# How many vibrational quanta appear when an oscillator's frequency changes?

> A diatomic process-gas molecule is ionised in a plasma. I treat its stretching vibration as a harmonic oscillator whose angular frequency changes from $\omega_0$ to $\omega_1$, with the reduced mass and the equilibrium bond length held fixed. As a model I take assumed vibrational wavenumbers of 2350 cm⁻¹ before and 2200 cm⁻¹ after ionisation.
>
> If the change is sudden, how many quanta are created, which levels are filled, and how likely is the molecule to stay in the ground level? What replaces the answer when the frequency follows some general $\omega(t)$? Can operators and wavefunctions each give the result without the other?

## Result and conventions

The Hamiltonian is

$$H(t)=\frac{p^2}{2m}+\frac{m\,\omega(t)^2x^2}{2},\qquad [x,p]=i\hbar ,$$

where $x$ is the deviation from the equilibrium bond length and $m$ is the reduced mass. The frequency $\omega(t)$ is real, bounded and piecewise continuous. It equals $\omega_0>0$ for $t\le 0$ and $\omega_1>0$ for $t\ge T$. Quanta are counted with the number operator of the $\omega_0$ oscillator before the change and with that of the $\omega_1$ oscillator after it. A dot means a time derivative and a star means complex conjugation.

Let $u(t)$ be the complex solution of the classical equation

$$\ddot u+\omega(t)^2u=0,\qquad u(0)=1,\quad \dot u(0)=-i\omega_0. \tag{1}$$

For $t\le0$ it is $e^{-i\omega_0t}$. For $t\ge T$ it is a sum of two exponentials, which defines $\alpha$ and $\beta$:

$$u(t)=\sqrt{\frac{\omega_0}{\omega_1}}\left(\alpha e^{-i\omega_1t}+\beta e^{i\omega_1t}\right). \tag{2}$$

If the oscillator starts in level $n_0$, the mean final number of quanta is

$$\langle n\rangle=n_0+(2n_0+1)|\beta|^2. \tag{3}$$

If it starts in the ground level, the final level populations are

$$P_{2k}=\frac{1}{\sqrt{1+|\beta|^2}}\,\frac{(2k)!}{4^k(k!)^2}\left(\frac{|\beta|^2}{1+|\beta|^2}\right)^{k},\qquad P_{2k+1}=0. \tag{4}$$

For a sudden change,

$$|\beta|^2=\frac{(\omega_1-\omega_0)^2}{4\omega_0\omega_1},\qquad P_0=\frac{2\sqrt{\omega_0\omega_1}}{\omega_0+\omega_1}. \tag{5}$$

"Sudden" means $T\to0$ with $\omega(t)$ bounded. Integrating (1) gives $\dot u(T)-\dot u(0)=-\int_0^T\omega^2u\,dt\to0$, and $u(T)-u(0)=\int_0^T\dot u\,dt\to0$. Both $u$ and $\dot u$ are therefore continuous across the jump.

One property of (1) serves both derivations. Since $\omega^2$ is real, $u^*$ solves the same equation, so

$$\frac{d}{dt}\left(u\dot u^*-u^*\dot u\right)=u\ddot u^*-u^*\ddot u=0,\qquad u\dot u^*-u^*\dot u=2i\omega_0. \tag{6}$$

Inserting (2) into (6) gives $2i\omega_0(|\alpha|^2-|\beta|^2)=2i\omega_0$, hence

$$|\alpha|^2-|\beta|^2=1. \tag{7}$$

## Derivation 1: operators in the Heisenberg picture

**Relation between the old and new quanta.** The Heisenberg equations are $\dot x=p/m$ and $\dot p=-m\omega(t)^2x$. Together they give $\ddot x+\omega(t)^2x=0$, which is the classical equation for an operator. At $t=0$ the old ladder operators are defined by

$$x(0)=\sqrt{\frac{\hbar}{2m\omega_0}}\,(a+a^\dagger),\qquad p(0)=-i\sqrt{\frac{\hbar m\omega_0}{2}}\,(a-a^\dagger),$$

with $[a,a^\dagger]=1$. The operator solution that meets both initial values is

$$x(t)=\sqrt{\frac{\hbar}{2m\omega_0}}\left(a\,u(t)+a^\dagger u^*(t)\right),\qquad p(t)=m\dot x(t).$$

For $t\ge T$, insert (2) and collect the terms with $e^{-i\omega_1t}$. The term $a\,u$ contributes $\alpha a$, and the term $a^\dagger u^*$ contributes $\beta^*a^\dagger$. Therefore

$$x(t)=\sqrt{\frac{\hbar}{2m\omega_1}}\left(b\,e^{-i\omega_1t}+b^\dagger e^{i\omega_1t}\right),\qquad b=\alpha a+\beta^*a^\dagger. \tag{8}$$

Equation (7) gives $[b,b^\dagger]=|\alpha|^2-|\beta|^2=1$. Substituting $x(t)$ and $m\dot x(t)$ into the Hamiltonian gives $H=\hbar\omega_1(b^\dagger b+\tfrac12)$ for $t\ge T$. Thus $b^\dagger b$ counts the final quanta, and (8) is the Bogoliubov transformation.

**Mean number.** Multiplying out,

$$b^\dagger b=|\alpha|^2a^\dagger a+|\beta|^2aa^\dagger+\alpha^*\beta^*(a^\dagger)^2+\alpha\beta\,a^2 .$$

In the initial level $n_0$ the last two terms have zero mean, because they change the old number by two. With $aa^\dagger=a^\dagger a+1$ and (7),

$$\langle n\rangle=|\alpha|^2n_0+|\beta|^2(n_0+1)=n_0+(2n_0+1)|\beta|^2 .$$

This is (3). The same steps hold for any initial state with $\langle a^2\rangle=0$ if $n_0$ denotes its mean number. A thermal state of the old oscillator meets this condition, since its density operator is diagonal in the old levels.

**Level populations from the old ground level.** In the Heisenberg picture the state stays fixed, and it satisfies $a|0_a\rangle=0$. Equation (8) and its adjoint invert to

$$a=\alpha^*b-\beta^*b^\dagger .$$

Expand the state in the new levels as $|0_a\rangle=\sum_nc_n|n_b\rangle$. The component of $a|0_a\rangle=0$ along $|n_b\rangle$ reads

$$\alpha^*\sqrt{n+1}\,c_{n+1}=\beta^*\sqrt n\,c_{n-1}.$$

For $n=0$ the right side is zero. Since (7) implies $\alpha\ne0$, it follows that $c_1=0$, and the recursion then removes every odd level. For the even levels, $n=2k-1$ gives

$$c_{2k}=\frac{\beta^*}{\alpha^*}\sqrt{\frac{2k-1}{2k}}\;c_{2k-2}.$$

Taking squared magnitudes and iterating down to $c_0$,

$$P_{2k}=P_0\,r^k\prod_{j=1}^k\frac{2j-1}{2j}=P_0\,\frac{(2k)!}{4^k(k!)^2}\,r^k,\qquad r=\frac{|\beta|^2}{|\alpha|^2}.$$

Equation (7) gives $r<1$, so the binomial series converges and normalisation requires

$$1=P_0\sum_{k=0}^{\infty}\frac{(2k)!}{4^k(k!)^2}\,r^k=\frac{P_0}{\sqrt{1-r}} .$$

Because $1-r=1/|\alpha|^2$, the persistence probability is $P_0=1/|\alpha|=1/\sqrt{1+|\beta|^2}$. This proves (4). Every even level has a nonzero population when $\beta\ne0$.

**Sudden change.** Equation (2) and its time derivative can be solved for the coefficients:

$$\alpha e^{-i\omega_1t}=\frac12\sqrt{\frac{\omega_1}{\omega_0}}\left(u+\frac{i\dot u}{\omega_1}\right),\qquad
\beta e^{i\omega_1t}=\frac12\sqrt{\frac{\omega_1}{\omega_0}}\left(u-\frac{i\dot u}{\omega_1}\right).$$

By continuity, $u=1$ and $\dot u=-i\omega_0$ just after the jump at $t=0$. Hence

$$\alpha=\frac{\omega_1+\omega_0}{2\sqrt{\omega_0\omega_1}},\qquad \beta=\frac{\omega_1-\omega_0}{2\sqrt{\omega_0\omega_1}} .$$

Squaring $\beta$ and taking $P_0=1/|\alpha|$ gives (5).

## Derivation 2: wavefunctions in the Schrödinger picture

This route uses no ladder operators. It follows the wavefunction through the change and projects it on the final eigenfunctions.

**A scaled wavefunction.** Write $u=\lambda e^{-i\theta}$ with $\lambda=|u|$. Then $u^*\dot u=\lambda\dot\lambda-i\lambda^2\dot\theta$, and (6) fixes its imaginary part at $-\omega_0$. Therefore $u$ never vanishes and

$$\dot\theta=\frac{\omega_0}{\lambda^2}. \tag{9}$$

The real part of $e^{i\theta}(\ddot u+\omega^2u)=0$ is $\ddot\lambda-\lambda\dot\theta^2+\omega^2\lambda=0$, or

$$\ddot\lambda+\omega(t)^2\lambda=\frac{\omega_0^2}{\lambda^3},\qquad \lambda(0)=1,\quad\dot\lambda(0)=0. \tag{10}$$

Let $\varphi_n$ be the real normalised eigenfunctions of the $\omega_0$ oscillator. The solution of the Schrödinger equation that starts as $\varphi_n$ at $t=0$ is

$$\psi_n(x,t)=\frac{1}{\sqrt\lambda}\,e^{igx^2}\varphi_n(y)\,e^{-i(n+1/2)\theta},\qquad y=\frac x\lambda,\quad g=\frac{m\dot\lambda}{2\hbar\lambda}. \tag{11}$$

To verify this, divide out the common factor $\lambda^{-1/2}e^{igx^2}e^{-i(n+1/2)\theta}$, and let a prime mean $d/dy$. The time derivative gives

$$i\hbar\,\partial_t\psi_n\;\to\;-\frac{i\hbar\dot\lambda}{2\lambda}\varphi_n-\hbar\dot g\,x^2\varphi_n-\frac{i\hbar\dot\lambda}{\lambda}\,y\varphi_n'+\frac{\hbar\omega_0(n+\frac12)}{\lambda^2}\varphi_n ,$$

and the kinetic term gives

$$-\frac{\hbar^2}{2m}\partial_x^2\psi_n\;\to\;-\frac{i\hbar\dot\lambda}{2\lambda}\varphi_n+\frac{m\dot\lambda^2}{2\lambda^2}x^2\varphi_n-\frac{i\hbar\dot\lambda}{\lambda}\,y\varphi_n'-\frac{\hbar^2}{2m\lambda^2}\varphi_n'' .$$

The imaginary terms agree. Since $\hbar\dot g=\frac m2(\ddot\lambda/\lambda-\dot\lambda^2/\lambda^2)$, the terms with $\dot\lambda^2$ also cancel. What remains of the Schrödinger equation is

$$\frac{\hbar\omega_0(n+\frac12)}{\lambda^2}\varphi_n=-\frac{\hbar^2}{2m\lambda^2}\varphi_n''+\frac m2\left(\omega^2+\frac{\ddot\lambda}\lambda\right)x^2\varphi_n .$$

By (10) the bracket is $\omega_0^2/\lambda^4$. After multiplication by $\lambda^2$, the equation becomes the eigenvalue equation of $\varphi_n(y)$ at frequency $\omega_0$, which holds by definition. At a jump of $\omega$ both $\lambda$ and $\dot\lambda$ are continuous, so $\psi_n$ is continuous in time as well.

**Mean number.** In level $n_0$ of the old oscillator, kinetic and potential energies have equal means. Thus $\langle x^2\rangle=(n_0+\frac12)\hbar/(m\omega_0)$ and $\langle p^2\rangle=(n_0+\frac12)\hbar m\omega_0$ at $t=0$. The scaling in (11) multiplies the first by $\lambda^2$. For the second, the phase $e^{igx^2}$ adds $4\hbar^2g^2\langle x^2\rangle$ to the scaled old value, and the cross term vanishes because $\varphi_n$ is real. Hence

$$\langle x^2\rangle=\left(n_0+\tfrac12\right)\frac{\hbar\lambda^2}{m\omega_0},\qquad
\langle p^2\rangle=\left(n_0+\tfrac12\right)\frac{\hbar m}{\omega_0}\left(\dot\lambda^2+\frac{\omega_0^2}{\lambda^2}\right).$$

For $t\ge T$ the mean energy is $\hbar\omega_1(\langle n\rangle+\frac12)$. Dividing the energy by $\hbar\omega_1$ gives

$$\langle n\rangle+\tfrac12=\left(n_0+\tfrac12\right)\frac{\dot\lambda^2+\omega_0^2/\lambda^2+\omega_1^2\lambda^2}{2\omega_0\omega_1}=\left(n_0+\tfrac12\right)(1+2Q),$$

$$Q=\frac{\dot\lambda^2+(\omega_1\lambda-\omega_0/\lambda)^2}{4\omega_0\omega_1}. \tag{12}$$

It follows that $\langle n\rangle=n_0+(2n_0+1)Q$.

To identify $Q$, use $|u|^2=\lambda^2$ and $|\dot u|^2=\dot\lambda^2+\omega_0^2/\lambda^2$. From (2),

$$|\dot u|^2+\omega_1^2|u|^2=2\omega_0\omega_1\left(|\alpha|^2+|\beta|^2\right)=2\omega_0\omega_1\left(1+2|\beta|^2\right),$$

where the last step is (7). Comparison with the previous result gives $Q=|\beta|^2$, and (3) follows.

**Level populations from the old ground level.** The Hamiltonian is even in $x$, and so is $\varphi_0$. The evolved state stays even, while the final eigenfunctions of odd index are odd, so $P_{2k+1}=0$.

For the even levels use the dimensionless coordinate $\xi=x\sqrt{m\omega_1/\hbar}$. Apart from a constant factor, (11) with $n=0$ is $e^{-G\xi^2/2}$, where

$$G=\frac{1}{\omega_1}\left(\frac{\omega_0}{\lambda^2}-\frac{i\dot\lambda}{\lambda}\right).$$

The final eigenfunctions are $H_n(\xi)e^{-\xi^2/2}$, with squared norm proportional to $2^nn!$. The generating function $\sum_nH_n(\xi)s^n/n!=e^{2s\xi-s^2}$ gives all overlaps at once:

$$\int_{-\infty}^{\infty}e^{2s\xi-s^2-(1+G)\xi^2/2}\,d\xi=\sqrt{\frac{2\pi}{1+G}}\;e^{\rho s^2},\qquad \rho=\frac{1-G}{1+G}.$$

The integral converges because the real part of $G$ is positive. Reading off the coefficient of $s^{2k}$,

$$\int_{-\infty}^{\infty}H_{2k}(\xi)\,e^{-(1+G)\xi^2/2}\,d\xi=\frac{(2k)!}{k!}\,\rho^k\sqrt{\frac{2\pi}{1+G}} .$$

Squaring the magnitude and dividing by $2^{2k}(2k)!$ gives

$$\frac{P_{2k}}{P_0}=\frac{(2k)!}{4^k(k!)^2}\,|\rho|^{2k},\qquad
|\rho|^2=\frac{\dot\lambda^2+(\omega_1\lambda-\omega_0/\lambda)^2}{\dot\lambda^2+(\omega_1\lambda+\omega_0/\lambda)^2}=\frac{Q}{1+Q}.$$

The last equality uses $(\omega_1\lambda+\omega_0/\lambda)^2=(\omega_1\lambda-\omega_0/\lambda)^2+4\omega_0\omega_1$.

The value of $P_0$ comes from the overlap of the two normalised Gaussians, without summing a series:

$$P_0=\frac{\sqrt{\omega_0\omega_1}}{\lambda}\,\frac{2}{\omega_1|1+G|}
=\frac{2\sqrt{\omega_0\omega_1}}{\sqrt{\dot\lambda^2+(\omega_1\lambda+\omega_0/\lambda)^2}}=\frac{1}{\sqrt{1+Q}} .$$

With $Q=|\beta|^2$ this is (4).

**Sudden change.** The wavefunction has no time to change, so $\lambda=1$ and $\dot\lambda=0$ just after the jump. Equation (12) gives $Q=(\omega_1-\omega_0)^2/(4\omega_0\omega_1)$. The Gaussian overlap gives $P_0=2\sqrt{\omega_0\omega_1}/(\omega_0+\omega_1)$. Both agree with (5).

## Numbers for the model molecule

The angular frequency is $2\pi c$ times the wavenumber, so the wavenumbers can replace the frequencies in (5). For the assumed pair in the question, a sudden ionisation gives:

- $|\beta|^2$ = 0.00109, which is also the mean number of quanta created from the ground level;
- a probability $P_0$ = 0.999456 of staying in the ground level;
- a probability $P_2$ = 5.43 × 10⁻⁴ of reaching level 2;
- a probability $P_4$ = 4.43 × 10⁻⁷ of reaching level 4;
- a mean final number of 1.0033 if the molecule starts in level 1.

These are results of the model with a fixed equilibrium bond length.

The ground level stays the most populated one over the whole plotted range, even at the ends, where $P_0$ is still 0.57. The curves show $P_0$, $P_2$ and $P_4$ after a sudden change from the old ground level, against the ratio $\omega_1/\omega_0$, with the reduced mass and the equilibrium bond length held fixed. The model molecule, at a ratio of 0.936, lies close to the maximum of $P_0$, and raising or lowering the frequency by the same factor gives the same populations.

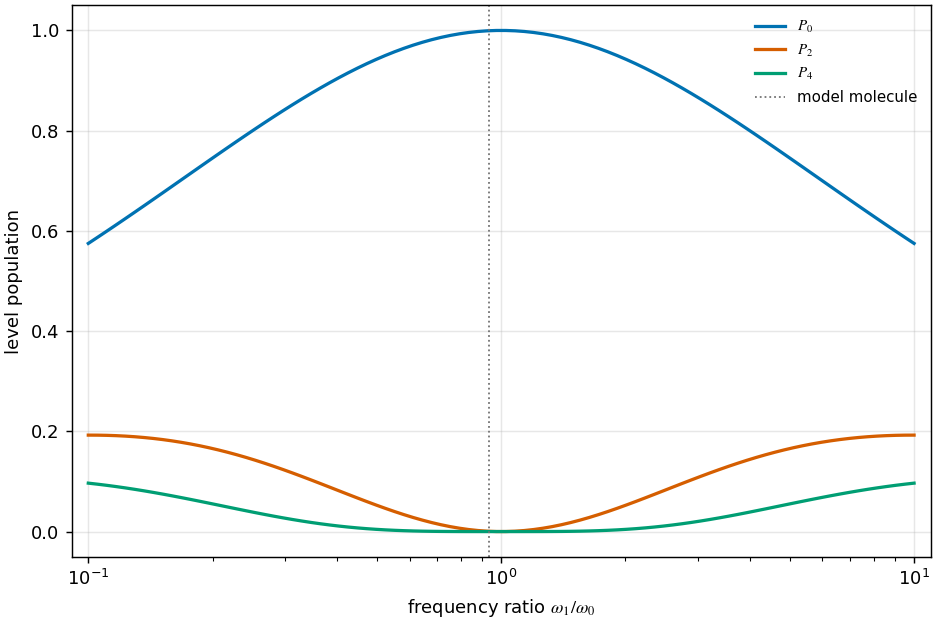

## A change in two steps

The general rule shows that the end frequencies alone do not determine the excitation. Let the frequency jump from $\omega_0$ to $\omega_m=\sqrt{\omega_0\omega_1}$, stay there for a time $\tau$, and then jump to $\omega_1$. On the plateau, (1) gives

$$u=\cos\omega_mt-\frac{i\omega_0}{\omega_m}\sin\omega_mt .$$

Its squared magnitudes at $t=\tau$ are

$$|u|^2=\cos^2\omega_m\tau+\frac{\omega_0}{\omega_1}\sin^2\omega_m\tau,\qquad
|\dot u|^2=\omega_0\omega_1\sin^2\omega_m\tau+\omega_0^2\cos^2\omega_m\tau .$$

Inserting them into $1+2|\beta|^2=(|\dot u|^2+\omega_1^2|u|^2)/(2\omega_0\omega_1)$ yields

$$|\beta|^2=\frac{(\omega_1-\omega_0)^2}{4\omega_0\omega_1}\,\cos^2\omega_m\tau .$$

For $\tau=0$ this is the sudden result. For a quarter period, $\omega_m\tau=\pi/2$, no quanta are created: the waves $e^{i\omega_1t}$ produced by the two jumps cancel. In the model molecule this plateau lasts 3.67 fs.

## What each route assumes

**Both routes** assume a harmonic potential with a fixed centre, a constant mass, and a real, bounded $\omega(t)$ that is constant before $0$ and after $T$. The sudden formulas add the limit $T\to0$.

**Derivation 1** assumes the canonical commutator and the Heisenberg equations. The mean number needs an initial state with $\langle a^2\rangle=0$. The populations need the old ground level as the initial state and the completeness of the new number states. The value of $P_0$ comes from normalisation.

**Derivation 2** assumes the position representation, the Schrödinger equation and the known oscillator eigenfunctions. The mean number is derived for an initial level $n_0$, and it extends to any mixture of such levels by averaging, since (3) is linear in $n_0$. The populations again need the old ground level as the initial state. The value of $P_0$ comes from a Gaussian integral, and the absence of odd levels comes from parity.